# Large-area yield law set by the cleanest regions

When the defect density varies from die to die and its probability density follows a power law down to zero, the yield of a very large die is governed by the chance of finding a density close to zero. This text derives the law in the form

$$
Y(A)\sim c\,\Gamma(a)\,A^{-a}\qquad (A\to\infty),
$$

where $A$ is the die area, and $c$ and $a$ describe the density distribution near zero. The sign $\sim$ means that the ratio of the two sides tends to 1. This is stronger than a vanishing difference, which would say little here because both sides tend to zero.

## Premises and conventions

1. **Poisson counts at fixed density.** $D$ is the number of killing defects per unit area. It is constant over a die. Given $D$, the number of killing defects on the die is Poisson distributed with mean $AD$.
2. **Yield criterion.** A die is good if and only if it carries no killing defect.
3. **Mixing.** $D$ varies between dies with a probability density $f(D)$ on $D>0$, so that $\int_0^\infty f(D)\,dD=1$. The function $f$ does not depend on $A$.
4. **Behaviour near zero.** There are constants $a>0$ and $c>0$ such that
$$
\frac{f(D)}{c\,D^{a-1}}\to 1\qquad\text{as } D\to 0^+ .
$$

Since $f$ has the unit of area, $c$ has the unit of area to the power $a$, and $c\,A^{-a}$ is a pure number.

The gamma function and its incomplete form are

$$
\Gamma(a)=\int_0^\infty u^{a-1}e^{-u}\,du,\qquad
\gamma(a,x)=\int_0^x u^{a-1}e^{-u}\,du .
$$

Hence $\gamma(a,x)\le\Gamma(a)$, and $\gamma(a,x)\to\Gamma(a)$ as $x\to\infty$.

## Step 1: write the yield as an integral

A Poisson variable with mean $AD$ is zero with probability $e^{-AD}$. Averaging this over the dies gives

$$
Y(A)=\int_0^\infty f(D)\,e^{-AD}\,dD .
$$

The factor $e^{-AD}$ suppresses every fixed positive density as $A$ grows. The next steps turn this remark into a proof.

## Step 2: separate low densities from the rest

Choose any $\varepsilon$ with $0<\varepsilon<1$. By premise 4 there is a density $\delta>0$ such that, for $0<D<\delta$,

$$
(1-\varepsilon)\,c\,D^{a-1}\le f(D)\le(1+\varepsilon)\,c\,D^{a-1}.
$$

Split the yield at $\delta$:

$$
Y(A)=\underbrace{\int_0^\delta f(D)e^{-AD}\,dD}_{Y_1(A)}+\underbrace{\int_\delta^\infty f(D)e^{-AD}\,dD}_{Y_2(A)} .
$$

## Step 3: bound the high-density part

For $D\ge\delta$ we have $e^{-AD}\le e^{-A\delta}$. The total probability above $\delta$ is at most 1, so

$$
0\le Y_2(A)\le e^{-A\delta}\int_\delta^\infty f(D)\,dD\le e^{-A\delta}.
$$

This bound needs neither a finite mean density nor any particular shape of $f$ above $\delta$.

## Step 4: evaluate the low-density part

Substitute $u=AD$, so that $D=u/A$ and $dD=du/A$. Then

$$
\int_0^\delta c\,D^{a-1}e^{-AD}\,dD
=c\,A^{-a}\int_0^{A\delta}u^{a-1}e^{-u}\,du
=c\,A^{-a}\,\gamma(a,A\delta).
$$

The power $A^{-a}$ has two sources: $D^{a-1}$ supplies $A^{-(a-1)}$ and $dD$ supplies $A^{-1}$. Multiplying the inequality of Step 2 by $e^{-AD}$ and integrating gives

$$
(1-\varepsilon)\,c\,A^{-a}\gamma(a,A\delta)\le Y_1(A)\le(1+\varepsilon)\,c\,A^{-a}\gamma(a,A\delta).
$$

## Step 5: take the limit

Define the ratio of the yield to the proposed law,

$$
R(A)=\frac{Y(A)}{c\,\Gamma(a)\,A^{-a}} .
$$

Steps 3 and 4, together with $\gamma(a,A\delta)\le\Gamma(a)$ in the upper bound, give

$$
(1-\varepsilon)\frac{\gamma(a,A\delta)}{\Gamma(a)}\le R(A)\le 1+\varepsilon+\frac{A^a e^{-A\delta}}{c\,\Gamma(a)} .
$$

The last term vanishes as $A\to\infty$. To see this, put $x=A\delta$ and take an integer $n>a$. The exponential series gives $e^x\ge x^n/n!$, hence

$$
A^a e^{-A\delta}=\delta^{-a}x^a e^{-x}\le \delta^{-a}\,n!\,x^{a-n}\to 0 .
$$

On the left, $\gamma(a,A\delta)/\Gamma(a)\to1$. Every limiting value of $R(A)$ therefore lies between $1-\varepsilon$ and $1+\varepsilon$. Since $\varepsilon$ can be chosen as small as we like, $R(A)\to1$, which is the result:

$$
\boxed{\,Y(A)\sim c\,\Gamma(a)\,A^{-a}\,}
$$

One consequence is a scaling rule for the die area. Applying the law at $A$ and at $kA$, with a fixed factor $k>0$, gives

$$
\frac{Y(kA)}{Y(A)}\to k^{-a}.
$$

## Step 6: identify where the good dies come from

Fix a number $t>0$ and consider the dies with $D<t/A$. Once $A$ is large enough that $t/A<\delta$, the substitution of Step 4 shows that their contribution to the yield lies between

$$
(1-\varepsilon)\,c\,A^{-a}\gamma(a,t)\quad\text{and}\quad(1+\varepsilon)\,c\,A^{-a}\gamma(a,t).
$$

Divide by $Y(A)$, use the boxed law, and let $\varepsilon$ shrink. The share of good dies that have $D<t/A$ obeys

$$
S_t(A)\to\frac{\gamma(a,t)}{\Gamma(a)} .
$$

By taking $t$ large, this limit can be brought as close to 1 as desired. Yet for any fixed $t$ the interval $0<D<t/A$ shrinks to zero width, and the fraction of all dies inside it tends to zero. The good dies thus come from an ever smaller, ever cleaner part of the population.

## Step 7: see what the rest of the distribution does

Two density laws with the same $a$ and $c$ have the same leading term, whatever their shapes at higher $D$. Take three laws with a common density scale $D_0$:

| Law | $f(D)$ | Mean of $D$ |
|---|---|---|
| Exponential | $e^{-D/D_0}/D_0$ | $D_0$ |
| Uniform | $1/D_0$ for $0<D<D_0$, otherwise 0 | $D_0/2$ |
| Long-tailed | $D_0/(D_0+D)^2$ | infinite |

Each integrates to 1, and each tends to $1/D_0$ as $D\to0^+$. All three therefore have $a=1$ and $c=1/D_0$. With $\Gamma(1)=1$, their common leading term is

$$
Y(A)\sim\frac{1}{AD_0}.
$$

The mean density does not determine this term. What counts is the height of $f$ at the origin.

These three laws also satisfy $f(D)\le1/D_0$ for every $D>0$. Inserting this bound in the integral of Step 1 gives $Y(A)\le1/(AD_0)$ at every area, so the leading term is an upper bound for all three.

Step 7 is illustrated by the ratio $R$ of the yield to the common leading term $1/(AD_0)$, plotted for the three density laws against the die area in units of $1/D_0$. All three curves approach 1 from below, the uniform law fastest and the long-tailed law slowest.

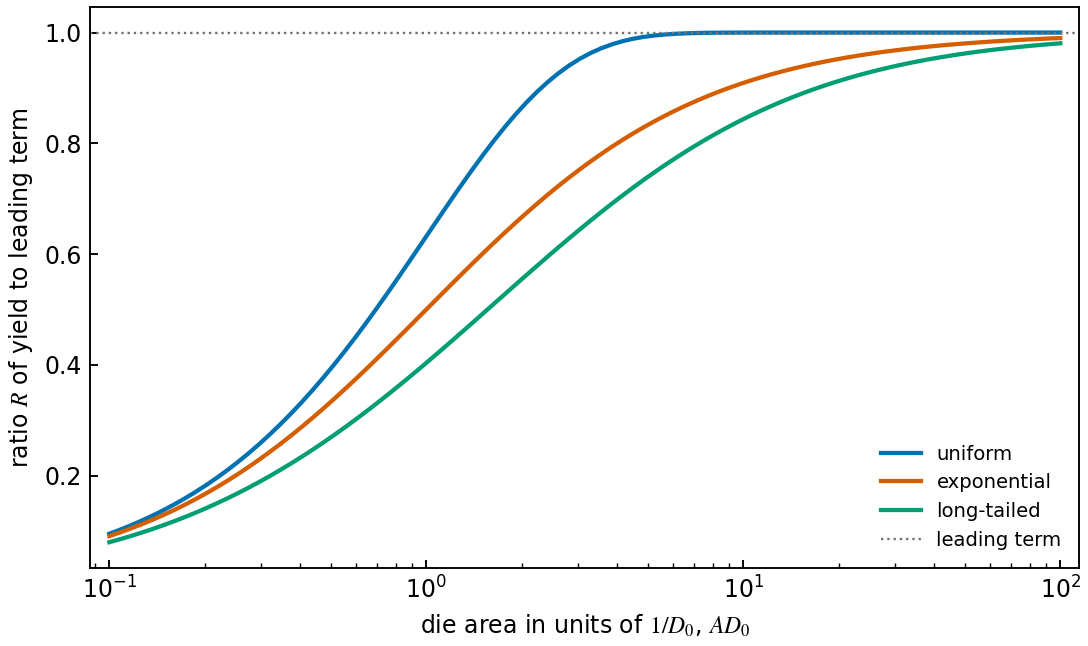

## The exponential law in closed form

For the exponential density law the integral can be done at any area:

$$
Y(A)=\frac1{D_0}\int_0^\infty e^{-(A+1/D_0)D}\,dD=\frac{1}{1+AD_0}.
$$

The ratio to the leading term is

$$
R(A)=\frac{AD_0}{1+AD_0}\to1,
$$

as the general proof requires. The leading term exceeds the full yield by the relative amount

$$
\frac{1/(AD_0)}{Y(A)}-1=\frac{1}{AD_0}.
$$

The condition for using the leading term here is thus $AD_0\gg1$: the die must be large compared with $1/D_0$.

The share of good dies with $D<t/A$ follows from the same integral, cut off at $t/A$:

$$
S_t(A)=1-\exp\!\left[-t\left(1+\frac{1}{AD_0}\right)\right].
$$

It tends to $1-e^{-t}$, in agreement with Step 6, because $\gamma(1,t)=1-e^{-t}$. The fraction of all dies in that density range is $1-e^{-t/(AD_0)}$.

## Numerical illustration: a reticle-sized processor

Consider a model processor die of 26 mm by 33 mm that fills the exposure field. Its density law is exponential, with an assumed mean of $D_0=$ 1 killing defect per cm². The die area is 8.58 cm², and the mean number of killing defects per die is $AD_0=$ 8.58.

The leading term predicts a yield of 11.7 %. The full exponential result is 10.4 %, so the leading term is too high by 11.7 % of the full yield.

The other two laws of Step 7, with the same $D_0$, show how much the shape away from zero still matters at this area. The long-tailed value comes from numerical integration of the yield integral.

| Density law | Yield (%) | Ratio $R$ to leading term |
|---|---|---|
| Exponential | 10.4 | 0.896 |
| Uniform | 11.7 | 1.00 |
| Long-tailed | 9.60 | 0.824 |

If every die instead had the same density $D_0$, the yield would be $e^{-AD_0}$, or 0.0188 %. The exponential law has the same mean density but a higher yield, because it includes dies much cleaner than the mean.

Setting $t=1$ makes their role visible. The dies with $D<1/A=$ 0.117 per cm² form 11.0 % of all dies, but they supply 67.3 % of the good ones. In this model, the cleanest small part of the population provides most of the working processors.